# How many voters should a triplicated datapath have?

**Question**

I have a processor datapath that fails with a small probability $P$ during a fixed interval. I want to protect it by triple modular redundancy (TMR): cut it at the pipeline registers into $m$ equal stages, build three copies of each stage, and put a single majority voter behind each triple.

More stages leave less room for two faults to meet in one triple, but every stage adds a voter that fails with probability $v$. Which $m$ minimises the total failure probability, and what is the minimum? Can it be derived in two independent ways, with the assumptions of each stated?

---

**Answer**

For $P\ll1$ and $v\le 3P^2$, and before rounding to a whole number of stages, the optimum and the failure probability there are

$$m_*=P\sqrt{\frac{3}{v}},\qquad F_{\min}=2P\sqrt{3v}.$$

The first derivation counts the fault patterns present at the end of the interval. The second follows the arrival of faults in time and optimises the size of a stage.

## The model

All probabilities refer to one interval of length $T$. Every part is sound at its start, and a fault persists until its end.

The unprotected module fails if any part of it is faulty. Its pipeline registers count as part of it, so cutting it leaves $P$ unchanged. Each copy of a stage ends in its own register. One voter, as wide as the data word, reads the three registers and drives all three copies of the next stage, or the output. There are thus $m$ voters, each with the same $v$ whatever the value of $m$.

Faults in different copies, stages and voters are independent. A stage counts as failed if at least two of its copies are faulty or if its voter is faulty. The datapath counts as failed if any stage has failed, and $F$ is the probability of that event.

## Route 1: counting fault patterns

**One triple.** Let $p$ be the probability that one copy of one stage is faulty. An unprotected chain of $m$ such pieces is the original module, so

$$(1-p)^m=1-P. \tag{1}$$

A triple is outvoted in three patterns with two faulty copies and in one pattern with three. Their total probability is

$$q=3p^2(1-p)+p^3=3p^2-2p^3. \tag{2}$$

**The whole chain.** The datapath survives if none of $2m$ independent events occurs: $m$ outvoted triples and $m$ voter faults. Hence

$$F=1-\left[(1-q)(1-v)\right]^m. \tag{3}$$

Let $S=m(q+v)$ be the sum of the probabilities of these events. Inclusion–exclusion, cut off after its first or second term, bounds $F$ from above or below (the Bonferroni inequalities). The sum over pairs of events is at most $S^2/2$, so

$$S\left(1-\frac S2\right)\le F\le S. \tag{4}$$

**Eliminating $p$.** Bernoulli's inequality gives $(1-p)^m\ge1-mp$ and $(1-p)^{-m}\ge1+mp$. With (1) these become

$$\frac Pm\le p\le\frac{P}{m(1-P)}.$$

Equation (1) also gives $p\le P$, so $q=3p^2(1-2p/3)$ lies between $3p^2(1-2P/3)$ and $3p^2$. Define

$$F_0(m)=\frac{3P^2}{m}+mv. \tag{5}$$

The bounds on $p$ and $q$ then give

$$\left(1-\frac{2P}{3}\right)F_0\le S\le\frac{F_0}{(1-P)^2}. \tag{6}$$

By (4) and (6), $F/F_0$ tends to 1 when $P$ and $F_0$ tend to zero. Values of $m$ for which $mv$ is not small cannot compete for the minimum, because (3) gives $F\ge1-(1-v)^m$.

**Minimising.** Completing the square in (5) gives

$$F_0(m)=2P\sqrt{3v}+\left(P\sqrt{\frac3m}-\sqrt{mv}\right)^2 .$$

The first term is independent of $m$, and the square vanishes at one positive $m$. Therefore

$$\boxed{m_*=P\sqrt{\frac3v},\qquad F_{\min}=2P\sqrt{3v}} \tag{7}$$

At this point outvoted triples and faulty voters contribute equally, $P\sqrt{3v}$ each. The requirement $m_*\ge1$ means $v\le3P^2$. It implies $F_{\min}\le6P^2$, so small $P$ also makes $F_0$ small at the optimum, as the bounds required.

**A whole number of stages.** Adding one stage changes $F_0$ by

$$F_0(m+1)-F_0(m)=v-\frac{3P^2}{m(m+1)},$$

which increases with $m$. The integer that minimises $F_0$ is therefore the smallest $m\ge1$ with

$$m(m+1)\ge m_*^2. \tag{8}$$

In particular, a single voter at the output is the best choice when $v\ge3P^2/2$. The cost of any other choice follows from (5) and (7):

$$\frac{F_0(m)}{F_{\min}}=\frac12\left(\frac{m}{m_*}+\frac{m_*}{m}\right).$$

Missing $m_*$ by a factor of 2 in either direction multiplies $F_0$ by $5/4$.

## Route 2: a master equation and the best stage size

**Rates.** Let faults arrive as Poisson processes, at the constant rate $\lambda$ in the unprotected module and $\mu$ in a voter. The mean numbers of faults in the interval are

$$L=\lambda T=-\ln(1-P),\qquad w=\mu T=-\ln(1-v).$$

One copy of one stage receives faults at the rate $a=\lambda/m$.

**One stage in time.** A working stage has a sound voter and is in one of two states: three sound copies, with probability $A(t)$, or two sound copies, with probability $B(t)$. The first state passes to the second at the rate $3a$. The second fails through a further faulty copy at the rate $2a$. Both fail through the voter at the rate $\mu$. Thus

$$\dot A=-(3a+\mu)A,\qquad \dot B=3aA-(2a+\mu)B .$$

With $A(0)=1$ and $B(0)=0$ the solution is

$$A=e^{-(3a+\mu)t},\qquad B=3e^{-\mu t}\left(e^{-2at}-e^{-3at}\right).$$

The hazard rate $h$ is the failure rate of a stage that has survived so far. Adding the two rate equations gives

$$h(t)=-\frac{\dot A+\dot B}{A+B}=\mu+2a\,\frac{B}{A+B}=\mu+6a\,\frac{e^{at}-1}{3e^{at}-2}.$$

The voter contributes from the start. The contribution of the triple starts at zero, because a first fault has to be present before a second can outvote the sound copy.

**The whole chain.** Measure the size of a stage by $x=aT=L/m$, the mean number of faults per copy. Then $\int_0^T h\,dt=w+g(x)$, where

$$g(x)=\int_0^x\frac{6(e^u-1)}{3e^u-2}\,du=2x-\ln\left(3-2e^{-x}\right).$$

Hazard rates of independent stages in series add. With $m=L/x$, the failure probability and the accumulated hazard $H$ of the datapath are

$$F=1-e^{-H},\qquad H=L\,\frac{w+g(x)}{x}. \tag{9}$$

Since $F$ increases with $H$, the task is to minimise $(w+g)/x$, the hazard per unit of protected logic. This ratio does not contain $L$. Before rounding to a whole number of stages, the best stage size is therefore fixed by the voter alone, provided the module is at least as large as one such stage.

**The stationary point.** Treat $x$ as continuous and define $\varphi(x)=xg'(x)-g(x)$. Then $dH/dx=L(\varphi-w)/x^2$, and the stationary point $x_*$ satisfies

$$\varphi(x_*)=w,\qquad H_{\min}=L\,g'(x_*). \tag{10}$$

The function $\varphi$ starts at 0 and tends to $\ln3$ for large $x$. It rises monotonically, because

$$\varphi'(x)=xg''(x)=\frac{6xe^x}{(3e^x-2)^2}>0 .$$

For $0<w<\ln3$ there is therefore one root. The derivative $dH/dx$ changes from negative to positive there, so the root is the global minimum.

**A reliable voter.** For $w\ll1$ the root is small, and the Taylor series

$$g=3x^2-5x^3+O(x^4),\qquad \varphi=3x^2-10x^3+O(x^4)$$

apply. With $s=\sqrt{w/3}$, the first equation of (10) gives $x_*=s+\tfrac53s^2+O(s^3)$. Inserting this in $m=L/x_*$ and in $g'=6x-15x^2+O(x^3)$ yields

$$m_{\rm opt}=L\sqrt{\frac3w}\left[1-\frac53s+O(s^2)\right],$$

$$H_{\min}=2L\sqrt{3w}\left[1-\frac56s+O(s^2)\right]. \tag{11}$$

For small $P$ and $v$, to leading order, $L=P$, $w=v$ and $F=H$. The two expressions then reduce to $P\sqrt{3/v}$ and $2P\sqrt{3v}$, which is (7).

This route also explains why the minimum is linear in $P$ although a triple fails at second order. For $m_{\rm opt}\ge1$ and before rounding, doubling $L$ doubles the optimal number of stages and leaves each stage as it was.

## A numerical check

Take a model datapath with the assumed values $P$ = 0.01 and $v$ = 5 × 10⁻⁶. Equation (7) gives $m_*$ = 7.75 and $F_{\min}$ = 7.75 × 10⁻⁵. Solving (10) numerically, without expansion, gives $m_{\rm opt}$ = 7.77 and $F$ = 7.78 × 10⁻⁵.

| $m$ | triples, $3P^2/m$ | voters, $mv$ | $F_0$ from (5) | $F$ from (3) |
|---|---|---|---|---|
| 1 | 3.00 × 10⁻⁴ | 5.00 × 10⁻⁶ | 3.05 × 10⁻⁴ | 3.03 × 10⁻⁴ |
| 2 | 1.50 × 10⁻⁴ | 1.00 × 10⁻⁵ | 1.60 × 10⁻⁴ | 1.60 × 10⁻⁴ |
| 4 | 7.50 × 10⁻⁵ | 2.00 × 10⁻⁵ | 9.50 × 10⁻⁵ | 9.54 × 10⁻⁵ |
| 8 | 3.75 × 10⁻⁵ | 4.00 × 10⁻⁵ | 7.75 × 10⁻⁵ | 7.78 × 10⁻⁵ |
| 16 | 1.87 × 10⁻⁵ | 8.00 × 10⁻⁵ | 9.88 × 10⁻⁵ | 9.89 × 10⁻⁵ |
| 32 | 9.37 × 10⁻⁶ | 1.60 × 10⁻⁴ | 1.69 × 10⁻⁴ | 1.69 × 10⁻⁴ |

Rule (8) selects 8 stages, and the unexpanded formula (3) has its integer minimum at the same place. In this model that choice lowers the failure probability by a factor of 129 relative to the bare module, and by a factor of 3.89 relative to TMR with one voter.

The number of stages $m$ is varied continuously in the figure, which compares the unexpanded $F$ from (3) with the two terms of (5) on logarithmic axes, at fixed $P$ = 0.01 and $v$ = 5 × 10⁻⁶. With few stages $F$ follows the falling term $3P^2/m$ of the outvoted triples, and with many it follows the rising term $mv$ of the voters. Its shallow minimum lies close to $m_*$ = 7.75, where the two terms cross and each contributes half of $F_{\min}$ = 7.75 × 10⁻⁵.

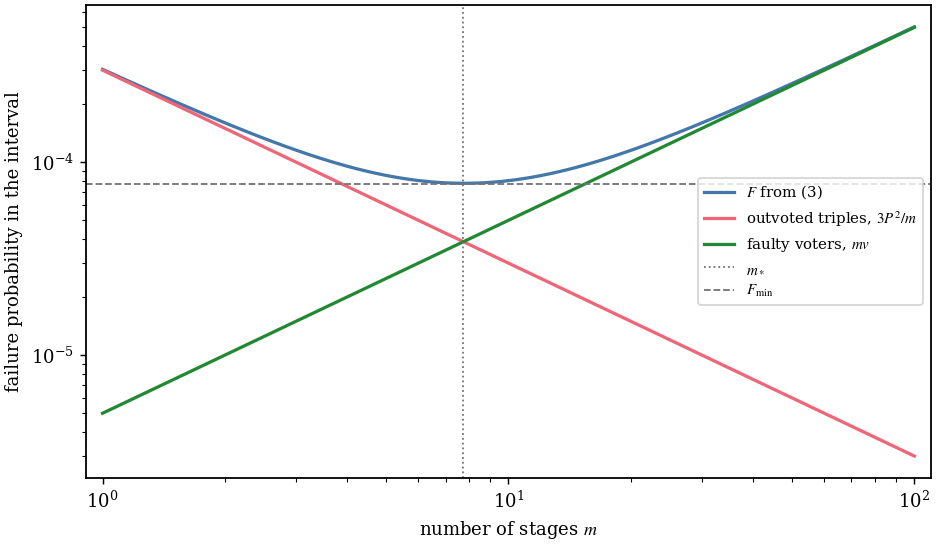

## What each route assumes

**Both routes** use the model stated at the start, and its premises enter as follows.

- Independence of the copies makes the failure of a triple second order in the stage size, which gives the term $3P^2/m$.
- A single voter per stage, with $v$ independent of $m$, gives the term $mv$.
- Equal stages require that the registers allow cuts at equal shares of the module's fault exposure.
- The failure criterion gives no credit for two faulty copies that err in different bits, or for a wrong value that later logic masks. Thus $F$ is an upper bound on the probability of a wrong output.

**Route 1** needs the fault probabilities at the end of the interval and assumes nothing about when the faults arrive. It works with integer $m$ up to (6) and again in (8). It requires $P\ll1$ and $F_0\ll1$, and it bounds the error of (5) from both sides through (4) and (6).

**Route 2** assumes memoryless arrivals at constant rates, shared equally among the stages, and treats the stage size as continuous. Since $H$ has a single minimum, the best integer is one of the two neighbours of $m_{\rm opt}$, or 1 if $m_{\rm opt}<1$. Equation (10) needs $w<\ln3$, and (11) needs $w\ll1$. Neither needs small $P$, which enters in the last step, where $L$ is replaced by $P$ and $H$ by $F$.

The constant rates also fix the dependence on the interval. To leading order $m_*=\lambda\sqrt{3T/\mu}$, so restoring all copies four times as often halves $m_*$.

Where both sets of premises hold, $p=1-e^{-x}$ and $1-v=e^{-w}$. Equation (2) then gives $1-q=e^{-2x}(3-2e^{-x})=e^{-g(x)}$, so (3) and (9) are the same function of $m$.